# Extinction radius of a stabiliser-poisoned electroless cap

**Problem.** An isolated metal dot of radius $a$ is capped with cobalt from an electroless bath that contains a stabiliser. Adsorbed stabiliser blocks growth, and growth buries adsorbed stabiliser. Find the radii for which steady growth is possible, the stability of that growth, and the growth speed at the limit.

## Premises and conventions

1. The dot is a flat disc in an infinite, inert, insulating plane. The liquid above it is stagnant, and the cap height stays small compared with $a$.
2. The stabiliser has diffusion coefficient $D$ and number density $c$ far from the dot. Its diffusion field is quasi-steady, so its local density $C$ obeys $\nabla^2C=0$.
3. Uptake is diffusion-limited: $C=0$ on the disc as long as the coverage $\theta$ is below 1. At $\theta=1$ uptake stops. There is no desorption.
4. Lateral exchange on the surface keeps $\theta$ uniform over the disc. A full layer holds $\Gamma$ stabiliser particles per area.
5. The growth speed is $v=v_0(1-\theta)$, with $v_0$ independent of $a$.
6. Burial removes $B\theta v$ particles per area and time, where $B$ is a constant number density.

## Step 1: uptake by the disc

Let $r$ be the distance from the disc axis and $z$ the height above the plane. Introduce oblate spheroidal coordinates $\xi\ge0$, $0\le\eta\le1$:

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta .$$

The disc is $\xi=0$, the plane outside it is $\eta=0$, and infinity is $\xi\to\infty$. For a function of $\xi$ alone, the Laplacian in these coordinates is

$$\nabla^2C=\frac{1}{a^2(\xi^2+\eta^2)}\frac{d}{d\xi}\left[(1+\xi^2)\frac{dC}{d\xi}\right].$$

Setting it to zero gives $(1+\xi^2)\,dC/d\xi=K$ with a constant $K$, hence $C=K\arctan\xi+\text{const}$. The condition $C=0$ at $\xi=0$ removes the additive constant, and $C\to c$ at infinity gives $K=2c/\pi$:

$$C=\frac{2c}{\pi}\arctan\xi .$$

The normal derivative on the plane outside the disc is a derivative along $\eta$. It vanishes because $C$ does not depend on $\eta$, so the insulating plane takes up nothing, as required.

On the disc, $\eta=\sqrt{1-r^2/a^2}$ and $\partial z/\partial\xi=a\eta$. The flux into the disc is therefore

$$j(r)=D\left.\frac{\partial C}{\partial z}\right|_{z=0}=\frac{D}{a\eta}\,\frac{2c}{\pi}=\frac{2Dc}{\pi\sqrt{a^2-r^2}} .$$

Integration over the disc gives the total uptake rate

$$\int_0^a j(r)\,2\pi r\,dr=4Dc\left[-\sqrt{a^2-r^2}\right]_0^a=4Dca .$$

Divided by the area $\pi a^2$, the mean uptake flux is

$$\bar j=\frac{4Dc}{\pi a}.$$

It grows as the dot shrinks.

## Step 2: balance of adsorbed stabiliser

The disc holds $\pi a^2\Gamma\theta$ adsorbed particles. Their number rises by uptake and falls by burial. Dividing the balance by $\pi a^2$ gives, for $\theta<1$,

$$\Gamma\frac{d\theta}{dt}=\frac{4Dc}{\pi a}-Bv_0\,\theta(1-\theta).$$

Define

$$a_c=\frac{16Dc}{\pi Bv_0}.$$

Then $4Dc/(\pi a)=Bv_0\,a_c/(4a)$, and completing the square gives

$$\frac{\Gamma}{Bv_0}\frac{d\theta}{dt}=\frac{a_c}{4a}-\theta(1-\theta)=\left(\theta-\tfrac12\right)^2+\frac14\left(\frac{a_c}{a}-1\right).\tag{1}$$

## Step 3: steady states

A steady state with $v>0$ needs the right side of (1) to vanish at some $\theta<1$. The square is non-negative, so this requires $a\ge a_c$. The roots are

$$\theta_\pm=\frac12\left(1\pm\sqrt{1-\frac{a_c}{a}}\right).$$

Both lie between 0 and 1. They are distinct for $a>a_c$ and merge at $\theta=1/2$ for $a=a_c$.

The state $\theta=1$, $v=0$ is also steady, for every $a$: uptake has stopped, and without growth there is no burial. This is the poisoned state.

## Step 4: stability

Let $f(\theta)$ be the right side of (1). Its slope is $f'(\theta)=2\theta-1$, so

$$f'(\theta_\pm)=\pm\sqrt{1-\frac{a_c}{a}} .$$

For $a>a_c$, a small deviation from $\theta_-$ decays and a small deviation from $\theta_+$ grows. The stable active state is $\theta_-$, with speed

$$v_-=v_0(1-\theta_-)=\frac{v_0}{2}\left(1+\sqrt{1-\frac{a_c}{a}}\right).\tag{2}$$

A clean dot starts at $\theta=0<\theta_-$. There $f>0$, so $\theta$ rises towards $\theta_-$. A dot that starts above $\theta_+$ also has $f>0$, and it runs to $\theta=1$.

For $a=a_c$, $f=(\theta-1/2)^2$. Coverages below 1/2 approach 1/2, but any coverage above 1/2 runs to 1. The steady state at $a_c$ is thus marginal: it exists, but it is not stable against an increase in coverage.

## Step 5: extinction

For $a<a_c$, (1) gives $f\ge(a_c/a-1)/4>0$. The coverage rises at a rate bounded away from zero and reaches 1 in a finite time. With $p=\sqrt{a_c/a-1}$, a clean dot is poisoned after

$$T=\frac{\Gamma}{Bv_0}\int_0^1\frac{d\theta}{(\theta-\frac12)^2+p^2/4}=\frac{\Gamma}{Bv_0}\,\frac4p\arctan\frac1p .\tag{3}$$

The cap height reached by then is

$$h=\int_0^T v\,dt=\frac{\Gamma}{B}\int_0^1\frac{(1-\theta)\,d\theta}{(\theta-\frac12)^2+p^2/4}=\frac{v_0T}{2}.\tag{4}$$

The last equality holds because the denominator is unchanged under $\theta\to1-\theta$. The weights $\theta$ and $1-\theta$ therefore give equal integrals, each half of the integral in (3).

## Result

$$\boxed{\text{Stable steady growth exists if and only if } a>a_c=\frac{16Dc}{\pi Bv_0}.}$$

As $a$ decreases to $a_c$, (2) gives $\theta_-\to1/2$ and $v_-\to v_0/2$. Below $a_c$ the sole steady state is the poisoned one. The steady growth speed therefore drops discontinuously from $v_0/2$ to zero.

Above $a_c$ the coverage rate crosses zero twice, at $a_c$ it only touches zero, and below $a_c$ it stays positive. The figure shows this with the right side of (1) against $\theta$ for the fixed radii $a=2a_c$, $a_c$ and $3a_c/4$. For $a=2a_c$ the left crossing, where the curve falls through zero, is the stable state $\theta_-$; the contact at $\theta=1/2$ for $a=a_c$ is the last steady state with growth.

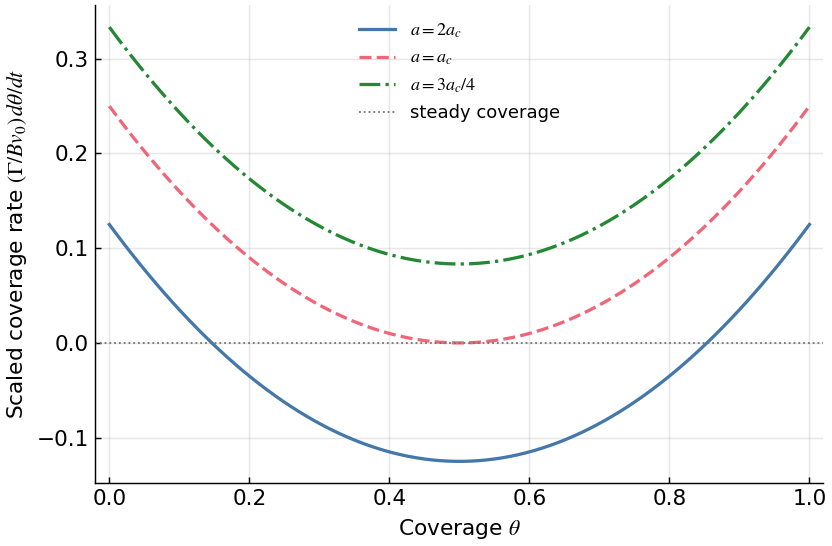

## Numerical illustration

Consider a model cobalt-capping bath with stabiliser density $c$ = 6 × 10¹⁴ cm⁻³ and a plating time of 30 s. The assumed model parameters are:

| Parameter | Assumed value |
|---|---|
| $D$ | 10⁻⁵ cm²/s |
| $v_0$ | 1 nm/s |
| $B$ | 6 × 10²¹ cm⁻³ |
| $\Gamma$ | 6 × 10¹⁴ cm⁻² |

The extinction radius of the model is

$$a_c=\frac{16Dc}{\pi Bv_0},\qquad\text{that is, } a_c=\text{ 509 nm}.$$

Two clean, isolated dots are placed in this bath.

**Dot of radius 1000 nm.** Here $a>a_c$. The coverage tends to $\theta_-$ = 0.150, and (2) gives a steady speed of 0.850 nm/s. The cap keeps growing.

**Dot of radius 400 nm.** Here $a<a_c$. By (3) the dot is poisoned after 8.33 s, which is within the plating time. By (4) its cap stops at a height of 4.17 nm.

The premises are consistent with these numbers. For the larger dot, the diffusion time $a^2/D$ is less than one hundredth of the coverage time $\Gamma/(Bv_0)$, and the greatest possible cap height, $v_0$ times the plating time, is less than one twentieth of the radius. For the smaller dot, the final height is less than one fiftieth of the radius.